Dear colleague,

In the Gaussian approximation, thermal fluctuations of the superconducting order parameter add to the specific heat a term proportional to $|\ln(T/T_c)|^{d/2-2}$ on either side of the transition, where $d$ is the number of directions in which your sample is extended. I derive this law and its amplitudes for you from four premises.

\paragraph{Premises.}
(i) The superconductor is homogeneous, has a fixed volume $V$, and is described by one complex field $\psi(\mathbf r)$. The vector potential is zero and does not fluctuate. The free energy of a configuration is the Ginzburg--Landau functional
\begin{equation}
\mathcal F[\psi]=F_n(T)+\int d^3r\left[a_0\epsilon|\psi|^2+a_0\xi_0^2|\nabla\psi|^2+\frac b2|\psi|^4\right],\qquad \epsilon=\ln\frac{T}{T_c}.
\label{GL}
\end{equation}
Here $F_n$ is the normal-state free energy, a smooth function of $T$, and $a_0$, $b$, $\xi_0$ and $T_c$ are positive constants. If you prefer to write the gradient term as $\hbar^2|\nabla\psi|^2/2m^*$, then $\xi_0^2=\hbar^2/(2m^*a_0)$. On both sides of $T_c$ I call $\xi=\xi_0|\epsilon|^{-1/2}$ the coherence length.

(ii) The field is classical. The partition function $Z$ is the integral of $\exp(-\mathcal F/k_BT)$ over $\psi$, with a measure independent of temperature, and the free energy is $F=-k_BT\ln Z$. The field contains the wave vectors with $\xi_0|\mathbf q|\le Q$, where the cutoff $Q$ is a fixed number of order one.

(iii) The functional is expanded to second order about its minimum. This is the Gaussian approximation. I take $|\epsilon|\ll1$ and seek the term of the specific heat that grows fastest as $\epsilon\to0$.

(iv) The sample has $d=3$, 2 or 1 long directions, of length $L\gg\xi$, with periodic boundary conditions. Across the remaining directions it is thin compared with $\xi$, and the normal derivative of $\psi$ vanishes at its surfaces. I write $V=\sigma_dL^d$, with $\sigma_3=1$ for a bulk crystal, $\sigma_2=w$ for a film of thickness $w$, and $\sigma_1=S$ for a wire of rectangular cross-section $S$.

The heat capacity is $C=-T\,\partial^2F/\partial T^2$. The specific heat $c=C/V$ is taken per unit volume of material, for the film and the wire as well. I leave $F_n$ out from here on, so you should add the normal-state specific heat to every total below.

\paragraph{The minimum and the jump.}
The gradient term is non-negative, so the minimum of \eqref{GL} is uniform. For $\epsilon>0$ it lies at $\psi=0$ and has zero free energy. For $\epsilon<0$, setting the derivative with respect to $|\psi|^2$ to zero gives
\begin{equation}
|\psi|^2=\psi_0^2=\frac{a_0|\epsilon|}{b},\qquad F_{\rm mf}=-V\frac{a_0^2\epsilon^2}{2b}.
\end{equation}
Since $d\epsilon/dT=1/T$, we have $d^2(\epsilon^2)/dT^2=2(1-\epsilon)/T^2$. The mean-field specific heat below $T_c$ is therefore
\begin{equation}
c_{\rm mf}=\frac{a_0^2(1-\epsilon)}{bT}=\Delta c\,(1-\epsilon)e^{-\epsilon},\qquad \Delta c=\frac{a_0^2}{bT_c}.
\label{mf}
\end{equation}
It jumps by $\Delta c$ at the transition, and to first order in $|\epsilon|$ it equals $\Delta c\,(1+2|\epsilon|)$ below it.

\paragraph{The free energy above the transition.}
For $\epsilon>0$, premise (iii) removes the quartic term. I expand $\psi=\sum_{\mathbf q}\psi_{\mathbf q}\varphi_{\mathbf q}(\mathbf r)$ in real orthonormal eigenfunctions of $-\nabla^2$, with eigenvalues $q^2$. Along a long direction these are sines and cosines with wave numbers spaced by $2\pi/L$; each pair of opposite wave numbers supplies one sine and one cosine, so there is one function per wave vector. Across a thin direction of width $w$ they are $\cos(n\pi z/w)$ with $n=0,1,2,\dots$ Integration by parts leaves no surface term under the conditions (iv), and orthonormality gives
\begin{equation}
\mathcal F=a_0\sum_{\mathbf q}E_{\mathbf q}|\psi_{\mathbf q}|^2,\qquad E_{\mathbf q}=\epsilon+\xi_0^2q^2.
\end{equation}
The partition function is now a product of independent integrals over the complex amplitudes $\psi_{\mathbf q}=u_{\mathbf q}+iv_{\mathbf q}$. In polar coordinates each of them is
\begin{equation}
\int du_{\mathbf q}\,dv_{\mathbf q}\,e^{-a_0E_{\mathbf q}|\psi_{\mathbf q}|^2/k_BT}
=\int_0^\infty2\pi r\,dr\,e^{-a_0E_{\mathbf q}r^2/k_BT}
=\frac{\pi k_BT}{a_0E_{\mathbf q}}.
\label{gauss}
\end{equation}
The same weight gives the mean square amplitude
\begin{equation}
\langle|\psi_{\mathbf q}|^2\rangle=\frac{k_BT}{a_0E_{\mathbf q}}.
\label{mean}
\end{equation}
A constant factor in the measure adds to $F$ a term linear in $T$, which drops out of $C$. I may therefore divide each integral \eqref{gauss} by $\pi k_BT_c/a_0$, which turns it into $e^{\epsilon}/E_{\mathbf q}$. Taking the logarithm of the product, I obtain
\begin{equation}
F=k_BT\sum_{\mathbf q}\left(\ln E_{\mathbf q}-\epsilon\right).
\label{Fplus}
\end{equation}

\paragraph{The heat capacity.}
For any free energy of the form $F=k_BT\,g(\epsilon)$, with primes denoting derivatives with respect to $\epsilon$, one has $\partial F/\partial T=k_B(g+g')$ and $\partial^2F/\partial T^2=k_B(g'+g'')/T$. Hence
\begin{equation}
C=-k_B\left(g''+g'\right).
\label{rule}
\end{equation}
In \eqref{Fplus} each mode contributes $1/E_{\mathbf q}-1$ to $g'$ and $-1/E_{\mathbf q}^2$ to $g''$, so that
\begin{equation}
C=k_B\sum_{\mathbf q}\left(\frac1{E_{\mathbf q}^2}-\frac1{E_{\mathbf q}}+1\right).
\label{Cfull}
\end{equation}

For the moment I keep the modes that are uniform across the thin directions; I treat the others two paragraphs below. The summand varies on the scale $1/\xi$ in $q$, and the spacing $2\pi/L$ is much finer by premise (iv). The sum therefore becomes $L^d\int d^dq/(2\pi)^d$. With $\mathbf k=\xi_0\mathbf q$ and $V=\sigma_dL^d$,
\begin{equation}
c=\frac{k_B}{\sigma_d\xi_0^d}\left(J_2-J_1+J_0\right),\qquad
J_n(\epsilon)=\int_{|\mathbf k|\le Q}\frac{d^dk}{(2\pi)^d}\frac1{(\epsilon+k^2)^n}.
\label{J}
\end{equation}

\paragraph{The leading term.}
In $J_2$ I extend the integral over all $\mathbf k$. The added part is smaller than the integral of $(2\pi)^{-d}k^{-4}$ over $|\mathbf k|>Q$, which for $d<4$ is finite and independent of $\epsilon$. To evaluate the extended integral $J_2^\infty$, use $E^{-2}=\int_0^\infty s\,e^{-sE}ds$. The integrand is positive, so the order of integration may be exchanged, and each Cartesian component of $\mathbf k$ gives a Gaussian integral equal to $(4\pi s)^{-1/2}$. Thus
\begin{equation}
J_2^\infty=\int_0^\infty ds\,\frac{s\,e^{-s\epsilon}}{(4\pi s)^{d/2}}
=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}}\,\epsilon^{d/2-2}.
\label{J2}
\end{equation}
Of the other two integrals, $J_0$ is a constant, and radial integration gives
\begin{equation}
J_1=\begin{cases}
\dfrac{1}{2\pi^2}\left[Q-\sqrt\epsilon\,\arctan\dfrac{Q}{\sqrt\epsilon}\right],&d=3,\\[2ex]
\dfrac1{4\pi}\ln\left(1+\dfrac{Q^2}{\epsilon}\right),&d=2,\\[2ex]
\dfrac1{\pi\sqrt\epsilon}\arctan\dfrac Q{\sqrt\epsilon},&d=1.
\end{cases}
\label{J1}
\end{equation}
As $\epsilon\to0$ the ratio $J_1/J_2$ vanishes as $\epsilon^{1/2}$, $\epsilon\ln(1/\epsilon)$ and $\epsilon$, respectively. The first term of \eqref{Cfull} is therefore the leading one. I call its divergent part $c_+$:
\begin{equation}
c_+=\frac{k_B}{V}\sum_{\mathbf q}\frac1{(\epsilon+\xi_0^2q^2)^2}
=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}}\,\frac{k_B}{\sigma_d\xi_0^d}\,\epsilon^{d/2-2},
\label{main}
\end{equation}
where the sum is taken without the cutoff. With $\Gamma(1/2)=\sqrt\pi$, $\Gamma(1)=1$ and $\Gamma(3/2)=\sqrt\pi/2$, your three geometries give
\begin{equation}
c_+=\begin{cases}
\dfrac{k_B}{8\pi\xi_0^3\,\epsilon^{1/2}},&\text{bulk},\\[2ex]
\dfrac{k_B}{4\pi\xi_0^2w\,\epsilon},&\text{film},\\[2ex]
\dfrac{k_B}{4\xi_0S\,\epsilon^{3/2}},&\text{wire}.
\end{cases}
\label{three}
\end{equation}
Neither $a_0$, $b$ nor $Q$ appears. If you know $T_c$ and the dimensions of the sample, the amplitude of this term gives you $\xi_0$.

\paragraph{How thin the sample must be.}
In a slab of any thickness $w$, the modes with transverse index $n$ contribute the film expression in \eqref{three} with $\epsilon$ replaced by $\epsilon+(n\pi\xi_0/w)^2$. Put $x=w/\xi=w\sqrt\epsilon/\xi_0$. The partial-fraction expansion of the hyperbolic cotangent gives $\sum_{n\ge0}(x^2+n^2\pi^2)^{-1}=(1+x\coth x)/(2x^2)$, and therefore
\begin{equation}
c_+=\frac{k_B}{4\pi\xi_0^2w}\sum_{n=0}^\infty\frac1{\epsilon+(n\pi\xi_0/w)^2}
=\frac{k_B}{4\pi\xi_0^2w\,\epsilon}\,\frac{1+x\coth x}{2}.
\label{slab}
\end{equation}
For $x\ll1$ the last factor is $1+x^2/6+\dots$, which justifies keeping the uniform mode alone. For $x\gg1$, where $\coth x\to1$, the expression becomes the bulk result multiplied by $1+1/x$. A slab with $w\gg\xi_0$ thus passes from the exponent $-1/2$ to the exponent $-1$ as you lower $\epsilon$ through $(\xi_0/w)^2$.

For a wire, let $w$ be the longer side of the cross-section. A mode with transverse indices $(n_1,n_2)\ne(0,0)$ contributes the wire expression with $\epsilon$ increased by at least $(\pi\xi_0/w)^2(n_1^2+n_2^2)$. Relative to the uniform mode, all these modes together give less than $(x/\pi)^3\sum(n_1^2+n_2^2)^{-3/2}$. This sum converges, so the correction vanishes at least as fast as $x^3$.

\paragraph{Below the transition.}
For $\epsilon<0$ I choose the minimum with real $\psi_0$ and write $\psi=\psi_0+u+iv$, with real fields $u$ and $v$. Completing the square,
\begin{equation}
a_0\epsilon|\psi|^2+\frac b2|\psi|^4=-\frac{a_0^2\epsilon^2}{2b}+\frac b2\left(2\psi_0u+u^2+v^2\right)^2.
\end{equation}
To second order the last term is $2b\psi_0^2u^2=2a_0|\epsilon|u^2$. In the same eigenfunctions as before, the functional is then
\begin{equation}
\mathcal F=F_{\rm mf}+a_0\sum_{\mathbf q}\left(D_{\mathbf q}u_{\mathbf q}^2+\xi_0^2q^2v_{\mathbf q}^2\right),\qquad D_{\mathbf q}=2|\epsilon|+\xi_0^2q^2.
\label{below}
\end{equation}
The field $u$ changes the modulus of $\psi$, and $v$ changes its phase. The uniform part of $v$ moves $\psi$ along the circle of minima, and its integral is replaced by the circumference of that circle. Being a single mode, it contributes nothing to $c$ in the limit $L\to\infty$ at fixed $\epsilon$.

Every other real amplitude gives the square root of an integral of the type \eqref{gauss}. With the same measure as above,
\begin{equation}
F=F_{\rm mf}+k_BT\sum_{\mathbf q}\left[\frac12\ln D_{\mathbf q}+\frac12\ln(\xi_0^2q^2)-\epsilon\right].
\end{equation}
The second logarithm does not depend on $\epsilon$ and drops out of \eqref{rule}. Because $|\epsilon|=-\epsilon$, we have $D_{\mathbf q}'=-2$, so each wave vector contributes $-1/D_{\mathbf q}-1$ to $g'$ and $-2/D_{\mathbf q}^2$ to $g''$. Hence
\begin{equation}
C=Vc_{\rm mf}+k_B\sum_{\mathbf q}\left(\frac2{D_{\mathbf q}^2}+\frac1{D_{\mathbf q}}+1\right).
\label{Cbelow}
\end{equation}
These sums are the integrals $J_n$ taken at the argument $2|\epsilon|$, so the first again leads. By \eqref{J2} its divergent part is
\begin{equation}
c_-=\frac{2k_B}{\sigma_d\xi_0^d}\,J_2^\infty(2|\epsilon|)=2\cdot2^{d/2-2}\,c_+(|\epsilon|).
\end{equation}
The exponent is the same on both sides, and at equal $|\epsilon|$ the amplitude ratio is
\begin{equation}
\frac{c_+}{c_-}=\frac{2}{2^{d/2}}.
\label{ratio}
\end{equation}
The numerator counts the two real components that contribute above $T_c$, against one below. The denominator comes from the factor 2 in $D_{\mathbf q}$, which gives $2^2$ through the two derivatives and $2^{d/2-2}$ through the integral. The ratio is $1/\sqrt2$ in the bulk, 1 in a film and $\sqrt2$ in a wire.

Equipartition applied to \eqref{below} gives $\langle v_{\mathbf q}^2\rangle=k_BT/(2a_0\xi_0^2q^2)$. The mean square of $v$ is therefore proportional to $\int k^{d-3}dk$, with a lower limit of order $\xi_0/L$. It stays finite as $L\to\infty$ for $d=3$, but grows as $\ln L$ for $d=2$ and as $L$ for $d=1$. In an infinitely extended film or wire $v$ is thus not small compared with $\psi_0$, and you should read their two ratios as properties of the quadratic functional \eqref{below}.

\paragraph{The size of the quartic term.}
I define the Ginzburg number $\mathrm{Gi}$ as the value of $\epsilon$ at which \eqref{main} equals the jump, so that $c_+/\Delta c=(\mathrm{Gi}/\epsilon)^{2-d/2}$. For the bulk,
\begin{equation}
\mathrm{Gi}=\left(\frac{k_B}{8\pi\xi_0^3\,\Delta c}\right)^2.
\label{Gi}
\end{equation}
This number controls premise (iii) in a bulk sample above $T_c$, as follows. In $|\psi|^4$ there are four ways to pair one $\psi$ with one $\psi^*$. By Wick's theorem for Gaussian averages, the quartic term therefore acts on $\langle|\psi_{\mathbf q}|^2\rangle$, to first order in $b$, like an added quadratic term $2b\langle|\psi|^2\rangle|\psi|^2$. With \eqref{mean}, and with $T=T_c$ in the prefactor, it adds to $\epsilon$ the amount
\begin{equation}
\frac{2b}{a_0}\langle|\psi|^2\rangle=\frac{2bk_BT_c}{a_0^2\xi_0^3}J_1(\epsilon)=\frac{2k_B}{\xi_0^3\,\Delta c}J_1(\epsilon).
\end{equation}
The value of this expression at $\epsilon=0$ is a constant that shifts the transition temperature. I absorb it into $T_c$, so you should count $\epsilon$ from the shifted transition. By \eqref{J1}, $J_1(\epsilon)-J_1(0)\simeq-\sqrt\epsilon/(4\pi)$ for small $\epsilon$, and the remaining change $\delta\epsilon$ obeys
\begin{equation}
\frac{\delta\epsilon}{\epsilon}=-\frac{k_B}{2\pi\xi_0^3\,\Delta c\,\sqrt\epsilon}=-\frac{4c_+}{\Delta c}=-4\sqrt{\frac{\mathrm{Gi}}{\epsilon}}.
\label{shift}
\end{equation}
Requiring this to be small, I take $16\,\mathrm{Gi}\ll\epsilon\ll1$ as the range of the bulk result above $T_c$. Below $T_c$ I adopt the same range of $|\epsilon|$ as a premise.

\paragraph{The form to fit to a bulk crystal.}
For $d=3$ the terms left out of $c_\pm$ tend to constants as $\epsilon\to0$. Indeed $J_0=Q^3/(6\pi^2)$, $J_1(0)=Q/(2\pi^2)$, and the part added to $J_2$ by removing the cutoff tends to $1/(2\pi^2Q)$. Inserting these in \eqref{J} and \eqref{Cbelow} gives, up to terms of order $|\epsilon|^{1/2}$,
\begin{equation}
\begin{aligned}
c&=c_++B_+,& B_+&=\frac{k_B}{2\pi^2\xi_0^3}\left(\frac{Q^3}3-Q-\frac1Q\right),&\epsilon&>0,\\
c&=c_{\rm mf}+c_-+B_-,& B_-&=\frac{k_B}{2\pi^2\xi_0^3}\left(\frac{Q^3}3+Q-\frac2Q\right),&\epsilon&<0.
\end{aligned}
\label{fit}
\end{equation}
The two constants depend on the cutoff in different ways, so your fit needs a free constant on each side of the transition.

For a uniaxial crystal I replace $\xi_0^2q^2$ by $\xi_{ab}^2(q_x^2+q_y^2)+\xi_c^2q_z^2$, with $z$ along the axis. The substitution $\mathbf k=(\xi_{ab}q_x,\xi_{ab}q_y,\xi_cq_z)$, with the cutoff imposed on $|\mathbf k|$, restores the integrals $J_n$. Its Jacobian replaces $\xi_0^3$ by $\xi_{ab}^2\xi_c$ in every bulk formula and cancels from the ratio \eqref{ratio}. Thus
\begin{equation}
c_+=\frac{A}{\sqrt\epsilon},\qquad c_-=\frac{\sqrt2\,A}{\sqrt{|\epsilon|}},\qquad A=\frac{k_B}{8\pi\xi_{ab}^2\xi_c}.
\label{A}
\end{equation}

\paragraph{Numbers for a model of your MgB$_2$ crystal.}
I take $T_c=39$ K as given. The lattice constants of MgB$_2$ at 300 K are $a_L=3.0834$ \AA{} and $c_L=3.5213$ \AA{} (compiled values, Loa 2002), and I use them unchanged at $T_c$. The hexagonal cell of the AlB$_2$ structure holds one formula unit in the volume $\frac{\sqrt3}{2}a_L^2c_L=28.99$ \AA$^3$. The molar volume is then $V_m=17.46$ cm$^3$/mol.

The remaining inputs are assumed parameters of a model with one complex order parameter: $\xi_{ab}=8$ nm, $\xi_c=3$ nm, a molar jump $V_m\Delta c=100$ mJ/(mol K), a cutoff $Q=1$, and a shortest crystal edge of 0.1 mm. All the results that follow belong to this model and are not properties established for MgB$_2$.

Equation \eqref{A} gives $A=2.86$ J/(m$^3$ K), or $V_mA=0.0500$ mJ/(mol K). From \eqref{Gi}, $\mathrm{Gi}=2.5 \times 10^{-7}$, and the lower bound $\epsilon=16\,\mathrm{Gi}$ lies 0.16 mK above $T_c$. The table follows from \eqref{A}, \eqref{mf} and \eqref{shift}. Its three specific-heat columns are in mJ/(mol K); $T-T_c$, $c_+$ and $\delta\epsilon$ refer to $\epsilon>0$, while $c_-$ and $c_{\rm mf}$ refer to $\epsilon<0$.

\begin{center}
\begin{tabular}{cccccc}
$|\epsilon|$ & $T-T_c$ (mK) & $V_mc_+$ & $V_mc_-$ & $V_m(c_{\rm mf}-\Delta c)$ & $|\delta\epsilon|/\epsilon$ (\%)\\
\hline
0.001 & 39.0 & 1.58 & 2.23 & 0.200 & 6.3\\
0.003 & 117 & 0.912 & 1.29 & 0.601 & 3.6\\
0.01 & 392 & 0.500 & 0.706 & 2.02 & 2.0
\end{tabular}
\end{center}

In every row the quartic term changes $\epsilon$ by less than a tenth. In the first row the larger coherence length is $\xi_{ab}/\sqrt\epsilon=253$ nm, so the correction $1/x$ from \eqref{slab} is at most 0.25\% for a pair of faces, and the crystal counts as bulk. The constant above the transition is $V_mB_+=-0.106$ mJ/(mol K). For the first row, the fitting form \eqref{fit} then gives 1.474 mJ/(mol K), against 1.477 mJ/(mol K) from integrating all three terms of \eqref{J} with the cutoff.

Below the transition, the mean-field variation $2|\epsilon|\Delta c$ overtakes $c_-$ at $|\epsilon|\simeq(\mathrm{Gi}/2)^{1/3}$, which is 0.19 K below $T_c$; you must therefore subtract $c_{\rm mf}$ with its slope before testing the ratio $1/\sqrt2$. Above the transition, at $T-T_c=39.0$ mK, the divergent term you would have to resolve in this model is 1.58 mJ/(mol K), or 1.6\% of the jump.

The plot below shows the three specific-heat columns of the table as continuous functions of $|\epsilon|$ on logarithmic axes, for the same model with $\xi_{ab}=8$ nm, $\xi_c=3$ nm and $V_m\Delta c=100$ mJ/(mol K). The two fluctuation terms are parallel lines of slope $-1/2$, with $c_-$ above $c_+$ by the factor $\sqrt2$. The mean-field variation rises almost linearly and crosses $c_-$ near $|\epsilon|=0.0050$, so below $T_c$ you will find the fluctuation term the larger of the two only closer to the transition than this.

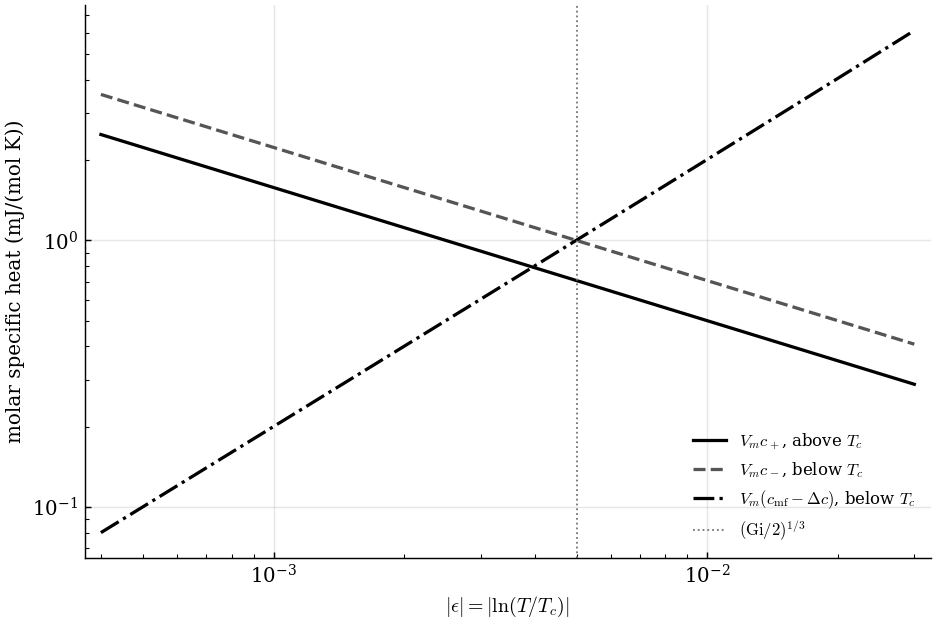

